Singlet–triplet splitting and intensity of n→π* states in CNDO/S and INDO/S

1. Premises and result

Promoting an electron from a lone pair n to an empty π* orbital produces a singlet and a triplet. We obtain their energies and the intensity of the singlet twice: from the stationary states of the Hamiltonian, and from the response of the electron density to an oscillating field.

The derivations use atomic units, real orbitals, fixed nuclei and a spin-free Hamiltonian. The ground state Φ₀ is a closed-shell self-consistent determinant. Its canonical orbitals include the doubly occupied n and the empty π*, labelled a in formulas, with energies ε_n and ε_a. For any four orbitals,

(μν|λκ) = ∬ φ_μ(1)φ_ν(1) (1/r₁₂) φ_λ(2)φ_κ(2) d³r₁ d³r₂.

We write J = (nn|aa) for the Coulomb integral, K = (na|na) for the exchange integral and d for the vector ⟨a|r|n⟩. The transition moment M is the matrix element of the summed electron position vectors between an excited state and Φ₀. At excitation energy E the oscillator strength is f = (2/3)E|M|².

Acetone is taken in an assumed conformation of C₂ᵥ symmetry. The plane z = 0 contains the oxygen, the three carbons and one hydrogen of each methyl group, and the x axis runs along the C=O bond. The other four hydrogens lie at (x_H, ±y_H, ±z_H). Under z → −z the orbital n is even and π* is odd. The valence basis, taken as orthonormal, consists of one s function on hydrogen and of one s and three p functions on carbon and oxygen. On each carbon or oxygen atom A, reflection symmetry restricts the two orbitals to

n on A: c_s s + c_p p_u,   π* on A: c_π p_z,   (1)

where u is a direction in the plane and the coefficients depend on A. The hydrogens in the plane have no π* coefficient, by symmetry. We set the π* coefficients of the other four hydrogens to zero, a premise that is lifted in Section 5.

With r measured from the nucleus, the atomic functions are s = w_s(r)/√(4π) and p_u = w_p(r)√(3/4π) u/r. They define the Slater–Condon parameters

G¹ = ∬ w_s(r₁)w_p(r₁) (r_</r_>²) w_s(r₂)w_p(r₂) r₁²r₂² dr₁ dr₂,
F² = ∬ w_p(r₁)² (r_<²/r_>³) w_p(r₂)² r₁²r₂² dr₁ dr₂.   (2)

Here r_< and r_> are the smaller and the larger radius, and the superscripts on G and F label the multipole order.

CNDO/S, the spectroscopic form of complete neglect of differential overlap, is taken with zero differential overlap (ZDO) in both the repulsion and the dipole integrals. For μ on atom A at position R_A, and λ on atom B,

(μν|λκ) = δ_μν δ_λκ γ_AB,   ⟨μ|r|ν⟩ = δ_μν R_A,   (3)

where γ_AB is a repulsion parameter of the pair of atoms. INDO/S, the intermediate form, keeps (3) for integrals that involve more than one atom. It restores the repulsion integrals with all four functions on one atom, and the one-centre dipole integrals such as d_sp = ⟨s|z|p_z⟩.

The result to be derived is that the triplet and singlet excitation energies are

E_T = ε_a − ε_n − J,   E_S = E_T + 2·K,   (4)

and that, with e_z the unit vector normal to the plane,

CNDO/S: K = 0,   M = 0;   (5)

INDO/S: K = Σ_A c_π² [c_s² G¹/3 + 3c_p² F²/25],
M = √2 e_z Σ_A c_s c_π d_sp.   (6)

Every quantity under a sum belongs to atom A. The orbitals, their energies and J are those of the method in question.

2. First derivation: determinants and atomic integrals

Let Φ_σ be the determinant obtained from Φ₀ by replacing n with a for spin σ, which is α or β. Removing the electron from n changes the energy by −ε_n. Placing it in a adds ε_a, less the interaction J − K with the electron of the same spin that has been removed. Each diagonal element of H − E₀, with E₀ the ground-state energy, is therefore ε_a − ε_n − J + K.

The determinants Φ_α and Φ_β differ in two spin orbitals. By the Slater–Condon rules their coupling is (an|na) = K, and the accompanying exchange term vanishes through spin orthogonality. With D = ε_a − ε_n − J, the matrix of H − E₀ has the rows

(D + K, K) and (K, D + K).

Its eigenvectors are (Φ_α + Φ_β)/√2, with eigenvalue D + 2·K, and (Φ_α − Φ_β)/√2, with eigenvalue D. The sum is generated from Φ₀ by an excitation operator that treats both spins alike and commutes with the total spin, so it is the singlet. The difference is the remaining state of two open shells with zero spin projection, the triplet. This proves (4).

The position operator is a one-electron operator, so each determinant has the matrix element d with Φ₀. The two contributions cancel for the triplet. For the singlet they add:

M = (d + d)/√2 = √2 d.   (7)

Now expand both orbitals in the atomic basis, with coefficients c_μn and c_μa. Under (3), the fourfold sum for K and the double sum for d collapse to

K = Σ_A Σ_B q_A q_B γ_AB,   d = Σ_A q_A R_A,   (8)

where the atomic transition charge q_A is the sum of c_μn c_μa over the functions μ on A. According to (1), no basis function occurs in both n and π*. Every q_A is zero, and (5) follows.

In INDO/S the terms with A ≠ B keep the form (8) and still vanish. The one-centre term of atom A becomes

K_A = c_π² [c_s² (s p_z|s p_z) + 2c_s c_p (s p_z|p_u p_z) + c_p² (p_u p_z|p_u p_z)].   (9)

To evaluate it we use the Laplace expansion

1/r₁₂ = Σ_ℓ (r_<^ℓ/r_>^(ℓ+1)) P_ℓ(cos θ₁₂).

By the addition theorem, two densities whose angular factors are spherical harmonics of different degree do not interact. A density whose angular factor Y is a harmonic of degree ℓ has a self-repulsion equal to its radial integral of order ℓ times [4π/(2ℓ + 1)] ∫Y² dΩ.

The product s p_z has Y = (√3/4π) z/r, of degree 1. The spherical average of z²/r² is 1/3, so ∫Y² dΩ = 1/(4π) and

(s p_z|s p_z) = (4π/3)(1/(4π)) G¹ = G¹/3.

The product p_u p_z has Y = (3/4π) uz/r², of degree 2. The spherical average of u²z²/r⁴ is 1/15, so ∫Y² dΩ = (3/5)(1/(4π)) and

(p_u p_z|p_u p_z) = (4π/5)(3/5)(1/(4π)) F² = 3F²/25.

The middle term of (9) couples degrees 1 and 2 and vanishes. Summing over atoms gives K in (6).

For the dipole, write the position as R_A plus the vector from nucleus A. The first part multiplies q_A = 0. The second part is odd under inversion through the nucleus, so it connects s with p_z but does not connect p_u with p_z. The surviving component lies along z and equals c_s c_π d_sp, where the angular integration gives

d_sp = (1/√3) ∫ w_s w_p r³ dr.   (10)

Summing over atoms and using (7) gives M in (6).

3. Second derivation: density response and field energy

This route constructs no excited wavefunction. Excitation energies appear as resonance frequencies of the density, and the intensity as the strength of a pole in the polarizability.

In time-dependent Hartree–Fock theory the density matrix P^σ of each spin obeys i dP^σ/dt = [ℱ^σ, P^σ], where ℱ^σ is the Fock operator including any applied field. Let the ground-state density matrix acquire the small elements δP^σ_an = b_σ and δP^σ_na = b_σ*. The Coulomb and exchange parts of the Fock operator then change by

δℱ^σ_μν = Σ_λκ [(μν|λκ)(δP^α_λκ + δP^β_λκ) − (μλ|κν) δP^σ_λκ].

A uniform field ℰ(t) along a unit vector e adds ℰ(t) e·r to the energy of an electron. The orbital n has occupation 1 for each spin and a has occupation 0. To first order, the an element of the commutator is thus (ε_a − ε_n)b_σ plus the an element of the perturbation. With D = ε_a − ε_n − J and d_e = e·d,

i db_σ/dt = D b_σ + K(b_α + b_β) + K(b_α* + b_β* − b_σ*) + d_e ℰ(t).   (11)

We make the resonant, or Tamm–Dancoff, approximation, which drops the conjugate amplitudes from (11). Without a field there are then two normal modes.

In the mode b_α = −b_β the spin density oscillates and the charge density stays fixed. Spin density transforms as a vector under spin rotations, so this is the triplet. The Coulomb term cancels and the frequency is D. In the mode b_α = b_β the charge density oscillates without spin density, so this is the singlet. Each spin feels the potential of both, and the frequency is D + 2·K. These frequencies are (4).

The field drives both spins alike and leaves the triplet mode at rest. For ℰ(t) = ℰ₀ exp(−iωt) plus its conjugate, the resonant solution is

b_α = b_β = −d_e ℰ₀ exp(−iωt)/(E_S − ω).

The induced dipole along e is −d_e Σ_σ (b_σ + b_σ*), so the resonant part of the polarizability is 2d_e²/(E_S − ω). In first-order perturbation theory a state of moment M contributes the resonant term |e·M|²/(E_S − ω). Since e is arbitrary, M = √2 d up to a phase.

The oscillating charge has the shape ρ = φ_n φ_a. Its dipole is d, and its Coulomb interaction with itself is K. Both methods discard products of functions on different atoms, which splits ρ into atomic pieces ρ_A. Read electrostatically, (3) says that each piece acts through its net charge. Every ρ_A is odd under reflection in the plane through its nucleus and has no net charge. In CNDO/S the oscillation therefore has neither Coulomb energy nor a dipole, which is (5).

In INDO/S different pieces still do not interact, but each has its own field energy and dipole. We find both from the Fourier transform ρ̃_A(k) = ∫ exp(−ik·r) ρ_A d³r, taken about the nucleus. The partial-wave expansion of the plane wave gives

ρ̃_A = −c_π [i√3 c_s (k_z/k) g₁(k) + 3c_p (k_u k_z/k²) g₂(k)],   (12)

with g₁ = ∫ w_s w_p j₁(kr) r² dr and g₂ = ∫ w_p² j₂(kr) r² dr, where j_ℓ is a spherical Bessel function. The Coulomb kernel transforms to 4π/k², and Parseval's theorem gives

K_A = (2π)⁻³ ∫ (4π/k²) |ρ̃_A|² d³k.

One term of (12) is imaginary and the other real, so there is no cross term. Over the directions of k, the average of 3k_z²/k² is 1 and that of 9k_u²k_z²/k⁴ is 3/5. Hence

K_A = (2/π) c_π² ∫₀^∞ [c_s² g₁² + (3/5) c_p² g₂²] dk.

Write each g² as a double radial integral and apply the Weber–Schafheitlin formula

(2/π) ∫₀^∞ j_ℓ(kr₁) j_ℓ(kr₂) dk = r_<^ℓ/[(2ℓ + 1) r_>^(ℓ+1)].

Comparison with (2) shows that (2/π)∫g₁² dk = G¹/3 and (2/π)∫g₂² dk = F²/5. Thus K_A = c_π²[c_s² G¹/3 + 3c_p² F²/25], as in (6).

At small k, the transform of a neutral density with dipole d_A begins with −ik·d_A. Since j₁(kr) begins with kr/3 and j₂ is of second order, the linear term of (12) is

−i k_z c_s c_π (1/√3) ∫ w_s w_p r³ dr.

The piece on A therefore has the dipole c_s c_π d_sp along z, with d_sp as in (10). Adding the pieces and multiplying by √2 completes (6).

4. The lone pairs of acetone

The second mirror plane, y = 0, divides the lone-pair orbitals into n₊ and n₋, with parity η = +1 and η = −1 under y → −y. The π* orbital is even under this reflection.

Oxygen and the carbonyl carbon lie in both planes, so on these atoms n₋ is pure p_y and c_s = 0. The product of n₋ and π* is odd in both y and z, which is the species A₂, and all three components of its dipole vanish. In (6), the contributions of the two methyl carbons to M cancel. The quadrupolar term 3F²/25 survives in K. INDO/S thus splits the n₋→π* singlet from its triplet but leaves it dipole-forbidden in this geometry.

The orbital n₊ may mix s with p_x on oxygen. Its dipolar s p_z density contributes G¹/3 to K and gives a transition polarized perpendicular to the molecular plane.

For a numerical model, all of the following parameters are assumed, and the results belong to the model.

The π* orbital has c_π = 0.6 on oxygen and −0.8 on the carbonyl carbon. The orbital n₋ has c_p = 0.8 on oxygen and 0.2 on that carbon. The orbital n₊ has c_s = 0.4 and c_p = 0.7 on oxygen, and c_s = 0 and c_p = 0.3 on that carbon. The rest of each lone-pair orbital lies on the methyl groups, where the model π* vanishes.

On oxygen G¹ = 12 eV and F² = 7 eV, and on carbon F² = 5 eV. The triplet energy D is 4 eV for n₋ and 8 eV for n₊. For the dipole integral on oxygen we take w_s = w_p proportional to r exp(−ζr), with ζ = 2.3 bohr⁻¹. The mean radius is then 5/(2ζ), and (10) gives d_sp = 5/(2√3 ζ) = 0.628 bohr.

Equations (4) and (6) give the INDO/S values:

Quantity | n₋→π* | n₊→π*
Oxygen term of K (eV) | 0.194 | 0.379
Carbon term of K (eV) | 0.0154 | 0.0346
Splitting E_S − E_T (eV) | 0.418 | 0.826
Singlet energy (eV) | 4.42 | 8.83
Moment M (bohr) | zero | 0.213
Oscillator strength | zero | 0.0098

Oxygen supplies more than nine tenths of K in both transitions, so the heteroatom term of (6) dominates in this model. With the same orbitals and the same D, CNDO/S places each singlet at its triplet energy and gives it no intensity.

INDO/S and CNDO/S are compared in the figure through the n₊→π* splitting as a function of the s fraction of the lone pair on oxygen, with c_s² + c_p² = 0.65 on that atom and all other parameters held fixed. The CNDO/S splitting is zero at every composition, whereas the INDO/S splitting rises linearly from 0.46 eV for pure p to 1.9 eV for pure s. It rises because on oxygen the dipolar integral G¹/3 = 4.0 eV exceeds the quadrupolar integral 3F²/25 = 0.84 eV.

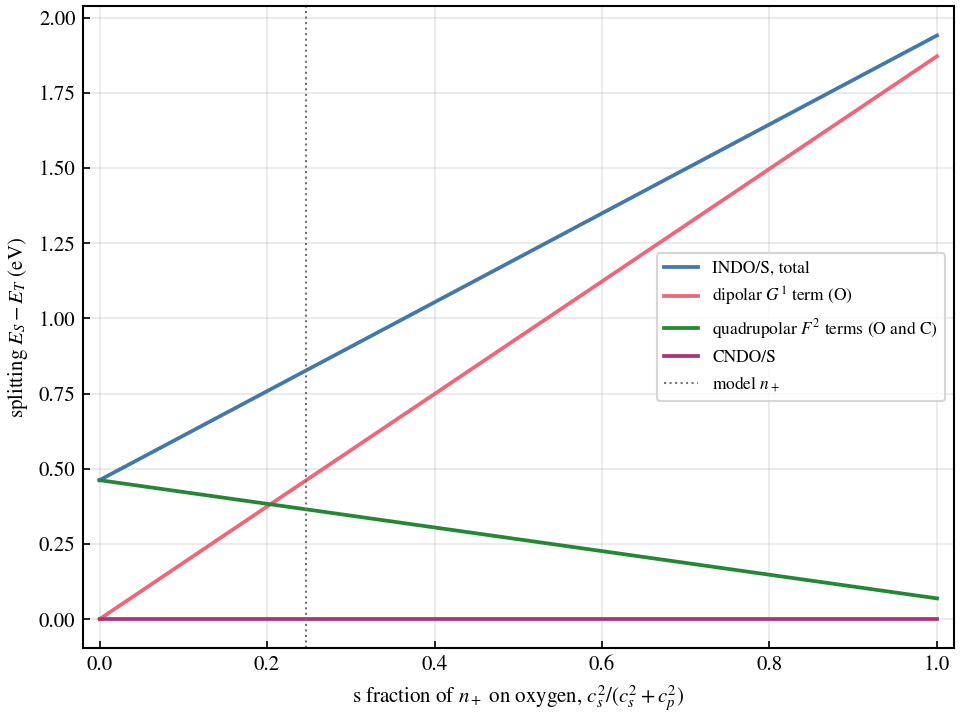

5. What each route assumes

Both routes assume a self-consistent closed shell, a single pair of orbitals n and π*, fixed nuclei, no spin–orbit coupling and the mirror plane z = 0. Both use one radial function for the three p orbitals of an atom. The factors 1/3 and 3/25 do not depend on the shapes of the radial functions, so G¹ and F² can be assigned as parameters.

The dipole rule is a premise separate from the repulsion rule. If the one-centre dipole integrals are combined with CNDO/S orbitals, M takes the form in (6) while K remains zero.

The first route assumes that the excited states lie in the space of two determinants built from frozen ground-state orbitals. It needs no applied field and yields the spin eigenfunctions themselves. Its atomic integrals rest on the Laplace expansion in position space.

The second route assumes mean-field dynamics, a response linear in the field and the resonant approximation. It yields M up to a phase, and its atomic terms rest on the field energy in Fourier space. The resonant approximation is what makes its frequencies coincide with the energies of the first route. If the conjugate amplitudes are kept, the sum b_S and the difference b_T of b_α and b_β obey, without a field,

i db_S/dt = (D + 2·K)b_S + K b_S*,   i db_T/dt = D b_T − K b_T*.

Separating real and imaginary parts gives

ω_S² = (D + 2·K)² − K²,   ω_T² = D² − K².

For D > K ≥ 0 both frequencies are real, and they agree with (4) through first order in K. For the model n₋→π* transition, the splitting becomes 0.4183 eV in place of 0.4178 eV. When K = 0 the conjugate amplitudes drop out of (11) without approximation.

Finally, both routes assumed that π* vanishes on the four hydrogens outside the plane. If it does not, n and π* share the s functions of those atoms. Let q be the transition charge on the hydrogen at (x_H, y_H, z_H). Reflection in z multiplies it by −1, and reflection in y multiplies it by η. Inserting the four charges in (8) gives the same additional terms in CNDO/S and INDO/S:

K_H = 4q² [γ₀ − γ_z + η(γ_y − γ_yz)],
M_H = 2√2 (1 + η) q z_H e_z.   (13)

Here γ₀ is the one-centre repulsion of hydrogen, and γ_z, γ_y and γ_yz connect hydrogens related by reflection in z, in y and in both. Take the assumed values q = 0.01, γ₀ = 13 eV, γ_z = 5 eV, γ_y = 4 eV and γ_yz = 3 eV. For n₋→π*, CNDO/S then gives a splitting 2·K_H = 5.6 meV and still no transition moment. The degeneracy in (5) thus holds when every atom shared by n and π* lies in the mirror plane, and under that condition the INDO/S splitting and intensity come entirely from the one-centre terms in (6).